# Residue of the S-matrix at a bound-state pole

## Statement

Two particles of reduced mass $\mu$ interact through a real, local, energy-independent central potential $V(r)$ that is bounded, piecewise continuous and zero for $r>R$. At energy $E=\hbar^2k^2/2\mu$ the radial function of partial wave $l$ obeys

$$u''=(Q-k^2)\,u,\qquad Q(r)=\frac{l(l+1)}{r^2}+\frac{2\mu V(r)}{\hbar^2}.\tag{1}$$

The phase shift is defined by the large-$r$ form $\sin(kr-l\pi/2+\delta_l)$ of the regular solution, and $S_l=e^{2i\delta_l}$. Let there be a bound state at $k=i\kappa$, $\kappa>0$. Its real radial function $u$ defines the asymptotic normalisation constant $C$:

$$\int_0^\infty u^2\,dr=1,\qquad u(r)\to Ce^{-\kappa r}\quad(r\to\infty).$$

**Residue.** Continued to complex $k$, $S_l$ has a simple pole at the bound state:

$$S_l(k)=(-1)^{l+1}\,\frac{iC^2}{k-i\kappa}+\text{terms analytic at }k=i\kappa.\tag{2}$$

**s states.** With $K=k\cot\delta_0$ regarded as a function of $k^2$,

$$C^2=\frac{2\kappa}{1-\kappa\rho},\qquad \rho=2\,\frac{dK}{d(k^2)}\bigg|_{k^2=-\kappa^2}.\tag{3}$$

For a shallow state, meaning one for which $K$ is truncated to $-1/a+\tfrac12r_{\rm eff}k^2$ between threshold and the pole, this becomes

$$C^2\simeq\frac{2\kappa}{1-\kappa r_{\rm eff}}.\tag{4}$$

Here $a$ is the scattering length and $r_{\rm eff}$ the effective range.

## Notation

A prime on a function denotes $\partial/\partial r$, a dot $\partial/\partial k$, and $W[f,g]=fg'-f'g$. For $r>R$ and $k\ne0$, equation (1) has the solutions

$$e_\pm(k,r)=e^{\pm ikr}\sum_{n=0}^{l}\frac{(l+n)!}{n!\,(l-n)!}\left(\frac{\pm i}{2kr}\right)^n.$$

Their Wronskian is independent of $r$, and its value at infinity is $W[e_-,e_+]=2ik$. The function $w(r)=e_+(i\kappa,r)$ is real and positive, and $u=Cw$ for $r>R$.

The regular solution $\varphi(k,r)$ is fixed by $\varphi/r^{l+1}\to1$ as $r\to0$. For $r>R$,

$$\varphi=Ae_-+Be_+,\qquad A=\frac{W[\varphi,e_+]}{2ik},\qquad B=-\frac{W[\varphi,e_-]}{2ik}.\tag{5}$$

Since $\sin(kr-l\pi/2+\delta_l)$ is proportional to $e^{-ikr}-(-1)^lS_l\,e^{ikr}$,

$$S_l=(-1)^{l+1}\frac{B}{A}.\tag{6}$$

This ratio defines $S_l$ for complex $k$ as well. For $\operatorname{Im}k>0$, $e_+$ decays and $e_-$ grows, so the eigenvalues $k^2$ correspond to the zeros of $A(k)$ in that half-plane.

## First derivation: a Wronskian identity

The condition on $\varphi$ at the origin does not contain $k$. By Poincaré's theorem on parameter dependence, $\varphi$ and $\varphi'$ are then entire functions of $k$, and (5) makes $A$ and $B$ analytic for $k\neq0$.

At the bound state $A(i\kappa)=0$. The number $B_0=B(i\kappa)$ is real because $\varphi$ and $w$ are real. It is nonzero, since otherwise $\varphi$ would vanish for $r>R$ and hence everywhere. With $u=\varphi/N$,

$$N^2=\int_0^\infty\varphi(i\kappa,r)^2\,dr,\qquad C=\frac{B_0}{N}.$$

The residue of (6) requires the slope $\dot A(i\kappa)$. Differentiating (1) with respect to $k$ gives $\dot\varphi''=(Q-k^2)\dot\varphi-2k\varphi$. Multiply this by $\varphi$ and subtract $\dot\varphi$ times the equation for $\varphi$:

$$\frac{\partial}{\partial r}W[\varphi,\dot\varphi]=-2k\varphi^2.\tag{7}$$

Near the origin $\varphi=O(r^{l+1})$ and $\dot\varphi=O(r^{l+3})$, so the Wronskian vanishes there and

$$W[\varphi,\dot\varphi](r)=-2k\int_0^r\varphi(k,s)^2\,ds.\tag{8}$$

Now set $k=i\kappa$ and take $r>R$. Then $\varphi=B_0e_+$ and $\dot\varphi=\dot Ae_-+\dot Be_++B_0\dot e_+$, so that

$$W[\varphi,\dot\varphi]=-2ikB_0\dot A+B_0^2\,W[e_+,\dot e_+].$$

The last Wronskian is $e^{-2\kappa r}$ times a rational function of $r$ and tends to zero as $r\to\infty$. In that limit (8) reads $-2ikB_0\dot A=-2kN^2$, or

$$\dot A(i\kappa)=-\frac{iN^2}{B_0}.\tag{9}$$

Because $N^2>0$, the zero of $A$ is simple. Equation (6) then has a simple pole with residue

$$(-1)^{l+1}\frac{B_0}{\dot A(i\kappa)}=(-1)^{l+1}\,i\,\frac{B_0^2}{N^2}=(-1)^{l+1}\,iC^2,$$

which proves (2).

## Second derivation: the pole of the resolvent

The operator $H=-d^2/dr^2+Q$, acting on square-integrable functions that vanish at the origin, is self-adjoint. One matrix element of its resolvent $G(k)=(k^2-H)^{-1}$ will be computed in two ways. Take $g=w$ for $R<r<2R$ and $g=0$ elsewhere, and define

$$J(k)=\int_R^{2R}g(r)\,e_+(k,r)\,dr.$$

This function is analytic near $i\kappa$, with $J(i\kappa)>0$, and $\langle u,g\rangle=CJ(i\kappa)$.

**From the spectrum.** The potential is bounded and of finite range, so by Weyl's theorem the essential spectrum is $[0,\infty)$ and the eigenvalue $-\kappa^2$ is isolated. It is nondegenerate because the regular solution is unique up to a factor. The spectral theorem gives

$$\langle g,Gg\rangle=\frac{C^2J(i\kappa)^2}{k^2+\kappa^2}+M(k),\tag{10}$$

where $M$, the contribution of the rest of the spectrum, is analytic near $i\kappa$.

**From the differential equation.** Let $k$ lie in a small punctured disc around $i\kappa$. There $k^2$ is not an eigenvalue, so $A\neq0$. The kernel $G(r,s)$ solves (1) for $r\ne s$, is regular at the origin, decays at infinity, and has a unit jump in slope at $r=s$. Hence

$$G(r,s)=\frac{\psi(r_<)\,f(r_>)}{W[\psi,f]},$$

where $r_<$ and $r_>$ are the smaller and larger of $r$ and $s$, $\psi=\varphi/A$, and $f$ is the solution equal to $e_+$ for $r>R$. Outside the potential $\psi=e_--(-1)^lS_le_+$, so $W[\psi,f]=2ik$. For $r,s>R$,

$$G(r,s)=\frac{e_-(r_<)\,e_+(r_>)+(-1)^{l+1}S_l\,e_+(r)\,e_+(s)}{2ik}.$$

Integration against $g(r)g(s)$ gives

$$\langle g,Gg\rangle=T(k)+(-1)^{l+1}\frac{S_l(k)\,J(k)^2}{2ik}.\tag{11}$$

The term $T$ is a weighted integral of $e_-e_+/2ik$ over a bounded region and is analytic near $i\kappa$.

**Comparison.** Equating (10) and (11),

$$S_l(k)=(-1)^{l+1}\frac{2ik}{J(k)^2}\left[\frac{C^2J(i\kappa)^2}{(k-i\kappa)(k+i\kappa)}+M(k)-T(k)\right].$$

The right side has a simple pole at $i\kappa$. There the factors $J$ cancel and $2ik/(k+i\kappa)\to i$. The residue is $(-1)^{l+1}iC^2$, which proves (2) without use of (9).

## The s-state formula

For $l=0$,

$$K=ik\,\frac{S_0+1}{S_0-1},\qquad S_0=\frac{K+ik}{K-ik}.$$

At the pole of $S_0$ the function $K$ is therefore analytic and equals $ik=-\kappa$. By the definition of $\rho$, its slope there is $\dot K=i\kappa\rho$. Equation (3) now follows in two ways.

**From the residue.** At $k=i\kappa$ the numerator of $S_0$ is $-2\kappa$, and the denominator has slope $-i(1-\kappa\rho)$. The residue is $-2i\kappa/(1-\kappa\rho)$. Setting it equal to $-iC^2$ gives (3).

**From the Wronskian.** Let $v=\cos kr+(K/k)\sin kr$ for all $r\ge0$, and let $\chi$ be the regular solution scaled to equal $v$ for $r>R$. Both satisfy an identity of the form (7). At the origin $W[\chi,\dot\chi]=0$ and $W[v,\dot v]=\dot K$, while at $R$ the two Wronskians agree. Subtracting the integrated identities gives

$$\dot K=2k\int_0^R(v^2-\chi^2)\,dr.$$

At $k=i\kappa$ one has $v=e^{-\kappa r}$ and $\chi=u/C$. The integrand vanishes beyond $R$, so the integral may be extended to infinity:

$$\rho=2\int_0^\infty\left(e^{-2\kappa r}-\frac{u^2}{C^2}\right)dr=\frac1\kappa-\frac{2}{C^2}.$$

This is again (3), and it shows that $\kappa\rho<1$.

**Shallow state.** Suppose that the disc of convergence of

$$K=-\frac1a+\frac12r_{\rm eff}k^2+Pk^4+\dots$$

contains $k^2=-\kappa^2$. Then

$$\kappa=\frac1a+\frac12r_{\rm eff}\kappa^2-P\kappa^4+\dots,\qquad 1-\kappa\rho=1-\kappa r_{\rm eff}+4P\kappa^3+\dots$$

Dropping $P$ and the higher coefficients gives (4). The first term omitted from its denominator is $4P\kappa^3$. In the same truncation, $1-\kappa r_{\rm eff}=\sqrt{1-2r_{\rm eff}/a}$.

## What each route assumes

**Both routes** use a single channel and a potential that vanishes beyond $R$. The finite range makes the decomposition (5) valid at complex $k$ and gives $u=Cw$ outside the potential. The factor $(-1)^l$ comes from the term $-l\pi/2$ in the definition of the phase shift.

**The Wronskian route** works with the differential equation and uses no expansion in eigenstates. It needs:

- analyticity of the regular solution in $k$, supplied by Poincaré's theorem;
- an energy-independent potential, so that (7) contains no term in $\dot Q$;
- a real potential, so that $N^2$ is positive and the pole is simple.

**The resolvent route** works with the operator and does not differentiate $\varphi$ with respect to $k$. It needs:

- one fixed self-adjoint $H$, which is where reality and energy independence of $V$ enter;
- an isolated, nondegenerate eigenvalue, so that the singular part of $G$ is the projector on $u$ divided by $k^2+\kappa^2$;
- a local potential, so that the kernel is a product of two solutions of (1).

The normalisation enters the first route through the integral in (8), and the second through the projector in (10).

**Equation (4)** needs, in addition, convergence of the effective-range series at the pole and its truncation after the $k^2$ term.

## Example: a model halo dimer of potassium-39

Take two atoms of mass $m=$ 38.96 amu, so that $\mu=m/2$. The neighbourhood of a broad Feshbach resonance is modelled by one channel with an adjustable scattering length and no closed-channel component. The potential is a square well, $2\mu V/\hbar^2=-q_0^2$ for $r<R$, with an assumed radius $R=$ 7 nm. All numbers below belong to this model.

Matching $\sin qr$ to the exterior solution, with $q^2=q_0^2+k^2$ and $L=q\cot qR$, gives

$$S_0=e^{-2ikR}\,\frac{L+ik}{L-ik},\qquad K=\frac{L\cos kR+k\sin kR}{\cos kR-(L/k)\sin kR}.$$

Expansion of $K$ in $k^2$ yields

$$a=R-\frac{\tan q_0R}{q_0},\qquad r_{\rm eff}=R-\frac{R^3}{3a^2}-\frac{1}{q_0^2a}.$$

For each chosen $a$, the depth is taken in the interval $\pi/2<q_0R<\pi$. The pole lies at $p\cot pR=-\kappa$, with $p^2=q_0^2-\kappa^2$. There $L-ik$ has slope $-iq_0^2(1+\kappa R)/p^2$ and $L+ik=-2\kappa$, so (2) gives

$$C^2=\frac{2\kappa\,p^2e^{2\kappa R}}{q_0^2\,(1+\kappa R)}.\tag{12}$$

Direct normalisation of the function proportional to $\sin pr$ inside the well and equal to $Ce^{-\kappa r}$ outside gives the same value. The binding energy is $E_b=\hbar^2\kappa^2/2\mu$, and the probability of a separation greater than $R$ is $P_{\rm out}=C^2e^{-2\kappa R}/2\kappa$. In the table, (4) is evaluated with the well's own $\kappa$ and $r_{\rm eff}$.

| Quantity | $a=$ 30 nm | $a=$ 100 nm | $a=$ 300 nm |
|---|---|---|---|
| $r_{\rm eff}$ (nm) | 6.34 | 6.80 | 6.93 |
| $1/\kappa$ (nm) | 26.4 | 96.5 | 296 |
| $E_b/h$ (kHz) | 372 | 27.9 | 2.95 |
| $P_{\rm out}$ | 0.772 | 0.930 | 0.977 |
| $C^2$ from (12) (nm$^{-1}$) | 0.0993 | 0.0223 | 0.00691 |
| $C^2/2\kappa$ from (12) | 1.31 | 1.08 | 1.02 |
| Relative excess of (4) over (12) | 0.00268 | 5.12 × 10⁻⁵ | 1.73 × 10⁻⁶ |

In all three cases more than half of the probability lies outside the well, so the model dimer is a halo state. The residue exceeds the zero-range value $2\kappa$ in magnitude. Equation (4) reproduces it to better than one per cent, with an error that decreases from column to column as $a$ grows.

The ratio $C^2/2\kappa$ is plotted against $a$ from the exact result (12) and from the effective-range form (4), with the radius fixed at $R=$ 7 nm and the depth adjusted to give each $a$. Equation (4) lies visibly above (12) only when $a$ is less than about three times $R$. At larger $a$ the two curves merge and fall slowly towards the zero-range value 1, so the effective-range correction remains significant well after the error of (4) has become negligible.

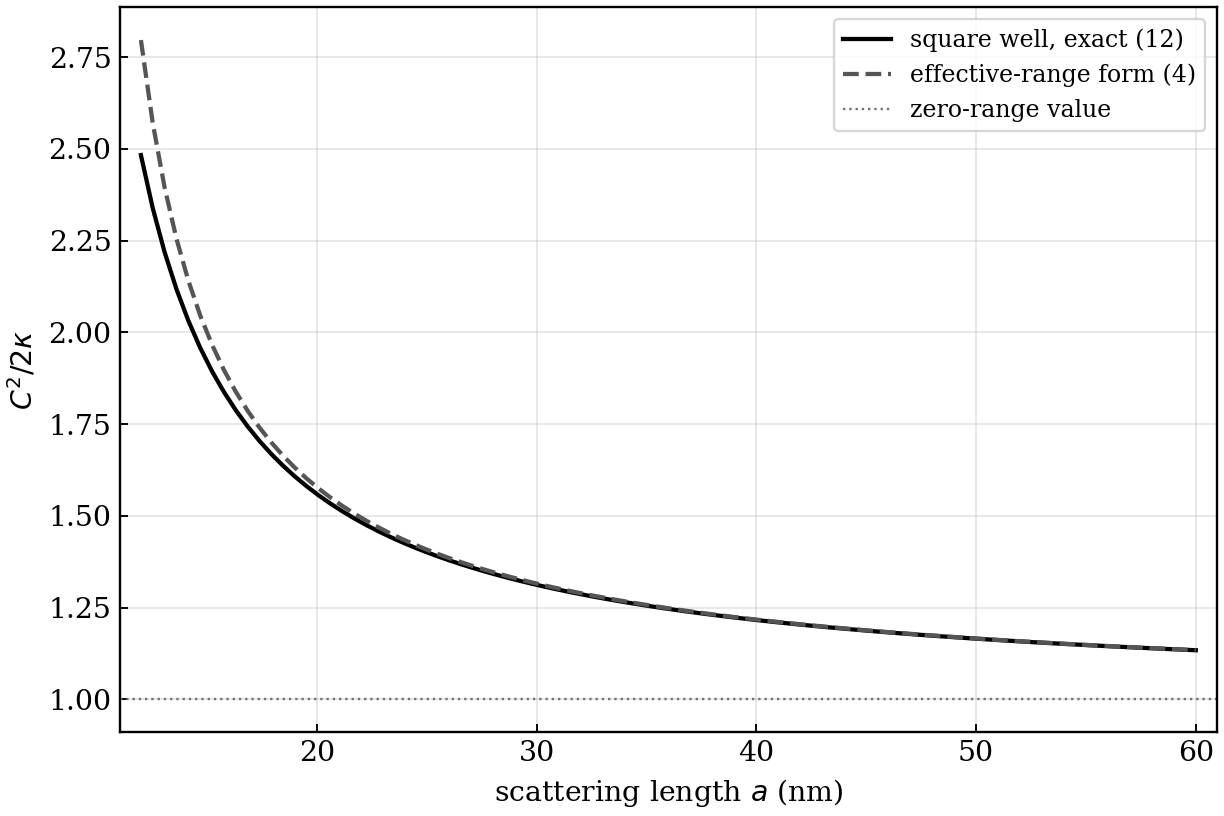

